ON-TOP PAIR DENSITY OF STRETCHED H₂ FROM SHORT-RANGE ENERGIES

1. Problem

Hartree atomic units throughout; 1 μEh = 10⁻⁶ hartree.
Interaction split: 1/s = erf(μs)/s + erfc(μs)/s, with s the electron-electron distance. The first part gives W^lr, the second W^sr.

States, all with the same density n (assumed to exist for every μ used):
- Ψ: minimises ⟨T + W^lr + W^sr⟩, minimum F[n].
- Ψ^μ: minimises ⟨T + W^lr⟩, minimum F^lr[n].
- Φ: Kohn-Sham determinant.

Data for the H₂ singlet ground state at μ = 10 bohr⁻¹, made for this exercise and rounded as output would be. X_Φ = ⟨Φ|W^sr|Φ⟩, X_Ψ = ⟨Ψ^μ|W^sr|Ψ^μ⟩, energies in μEh:

R = 1.4 bohr: X_Φ = 1240.9, X_Ψ = 604.0, −E_c^sr = 653.5
R = 3.0 bohr: X_Φ = 714.7, X_Ψ = 110.8, −E_c^sr = 607.0
R = 4.5 bohr: X_Φ = 631.5, X_Ψ = 12.5, −E_c^sr = 619.3

Each energy is taken as correct to h = 0.05 μEh, half a unit in the last digit; μ carries no error.

Wanted at each R, with error bounds:
- A = ∫ n₂(r,r) dr, for the pair density n₂ of Ψ
- B = the same integral for Φ

Convention: n₂ integrates to N(N−1), so a pair interaction w has energy ½∫∫ n₂w.

2. Two ways to split the same functional

E_Hxc^sr = F − F^lr. With the Hartree part E_H^sr:

Determinant reference: E_x^sr = X_Φ − E_H^sr, E_c^sr = E_Hxc^sr − X_Φ.
Multideterminant reference: E_x,md^sr = X_Ψ − E_H^sr, E_c,md^sr = E_Hxc^sr − X_Ψ.

Subtract:
E_c,md^sr = E_c^sr + X_Φ − X_Ψ. (1)

Insert F^lr = ⟨Ψ^μ|T + W^lr|Ψ^μ⟩:
E_c,md^sr = F − ⟨Ψ^μ|T + W^lr + W^sr|Ψ^μ⟩ ≤ 0,
because Ψ^μ has density n and is a trial state for F.

3. Pair density near coalescence

The relative kinetic energy is −∇²_s. The singlet is even in the vector s, so no term linear in its components occurs. For large μ put y = μs and
Ψ^μ ≈ Ψ(s=0) [1 + v(y)/μ].
The leading order of the Schrödinger equation is ∇²_y v = erf(y)/y, or (yv)″ = erf(y).

Boundary conditions:
- v is finite at y = 0.
- v − y/2 → 0 for y → ∞. Reason: ∫ erfc(μs)/s d³s = π/μ², so at fixed s the states Ψ^μ and Ψ differ in order μ⁻², and Ψ has the Coulomb cusp 1 + s/2.

Solution:
v = e^(−y²)/(2√π) + [y/2 + 1/(4y)] erf(y).

The pair density at separation s, integrated over the pair's centre and averaged over directions, is A[1 + g(y)/μ] with g = 2v.

4. Energies through μ⁻³

(a) X_Ψ = 2π ∫ s erfc(μs) A[1 + g/μ] ds, integrated from 0 to ∞.
Needed: ∫ y erfc(y) dy = 1/4 and ∫ y erfc(y) g dy = (2√2 − 1)/(3√π). Hence
X_Ψ = αA, α = π/(2μ²) + 2√π(2√2 − 1)/(3μ³). (2)

(b) Ψ^μ is stationary at fixed n, so
dE_Hxc^sr/dμ = −⟨Ψ^μ|∂W^lr/∂μ|Ψ^μ⟩, with ∂[erf(μs)/s]/∂μ = (2/√π) e^(−μ²s²).
With ∫ y² e^(−y²) g dy = 1/√2 the right side is −πA/μ³ − 2√(2π)A/μ⁴. E_Hxc^sr vanishes for μ → ∞; integrating from μ to ∞,
E_Hxc^sr = πA/(2μ²) + 2√(2π)A/(3μ³).

(c) Subtract (a) from (b). The μ⁻² terms cancel:
E_c,md^sr = −βA, β = 2√π(√2 − 1)/(3μ³). (3)
This is [2√π(1 − √2)/(3μ³)] ∫ n₂(r,r) dr.

(d) Φ has n₂ = n(r₁)n(r₂)/2 and no electron-electron cusp, so no μ⁻³ term:
X_Φ = πB/(2μ²), B = ½∫n² dr. (4)

The model used below consists of (2), (3) and (4), with higher orders in 1/μ dropped.

5. Inference

Route I: A = X_Ψ/α. Route II: A = −E_c,md^sr/β, with E_c,md^sr from (1). B follows from (4).

From (1), −E_c,md^sr = 16.6, 3.1 and 0.3 μEh in order of increasing R.

Results, all multiplied by 10³, in bohr⁻³:

R = 1.4 bohr: A(I) = 33.803, A(II) = 33.9, B = 78.998
R = 3.0 bohr: A(I) = 6.201, A(II) = 6.3, B = 45.499
R = 4.5 bohr: A(I) = 0.700, A(II) = 0.6, B = 40.203

6. Errors

All three maps are linear, so the worst-case bounds follow directly.

Route I: |δA| ≤ h/α.
Route II: three data enter (1), each with coefficient ±1, so |δA| ≤ 3h/β.
B: |δB| ≤ 2μ²h/π.

Times 10³, in bohr⁻³: 0.0028 (I), 0.31 (II), 0.0032 (B).

Route II is wider by the factor 3α/β = 110. To leading order α/β grows as μ, so a larger μ widens this gap. At R = 4.5 bohr the bound of route II is 50 % of its own result; for route I the figure is 0.40 %.

Consistency: at every R the two values of A differ by less than h/α + 3h/β. The sign E_c,md^sr < 0 also survives the bound 3h at every R.

Model error: dropping the μ⁻³ term in (2) raises A(I) by the fraction 4(2√2 − 1)/(3√π μ), here 13.8 %. At R = 1.4 bohr the raised value lies outside the bounds of route II, so the data reject the truncation. At R = 4.5 bohr it lies inside, and the data there do not decide.

Ratio A/B (route I): to first order its relative error is at most h/X_Ψ + h/X_Φ.

R = 1.4 bohr: A/B = 0.428, relative bound 0.012 %
R = 3.0 bohr: A/B = 0.136, relative bound 0.052 %
R = 4.5 bohr: A/B = 0.0174, relative bound 0.41 %

7. Reading the dissociation curve

Put A from route I back into (3): −E_c,md^sr = 16.545, 3.035 and 0.342 μEh, each within hβ/α = 0.0014 μEh. Within the model this replaces the bound 3h of the direct difference.

From the shortest to the longest bond in the data, A and with it E_c,md^sr fall by a factor of 48.3, while |E_c^sr| falls by 5.2 %. The reason is in the formulas:
E_c^sr = π(A − B)/(2μ²) + 2√(2π)A/(3μ³).
For A → 0 at finite B this tends to −πB/(2μ²), whereas E_c,md^sr tends to zero. The determinant keeps its on-top pairs, and E_c^sr has to remove their energy. With Ψ^μ as reference that removal is already contained in X_Ψ.

As A/B falls to zero, −E_c^sr rises to the whole of X_Φ, while −E_c,md^sr, small throughout, vanishes. The lines are the model at μ = 10 bohr⁻¹, with both energies divided by X_Φ. The points are the data at the three bond lengths, with E_c,md^sr from (1) and A/B from route I.

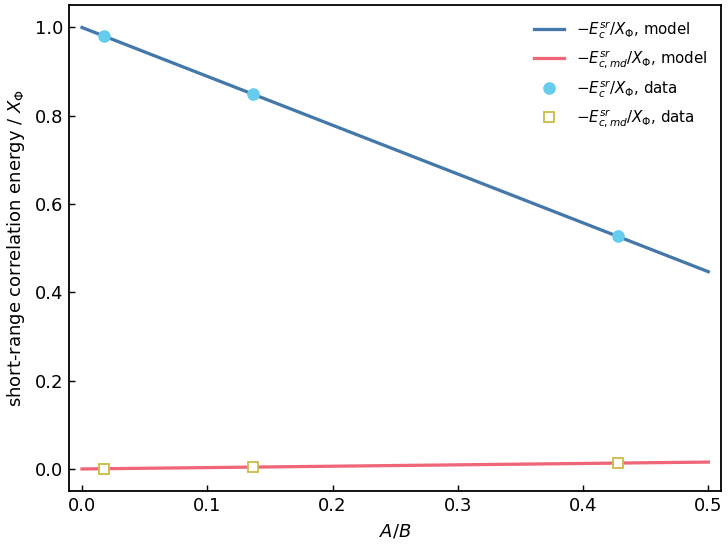

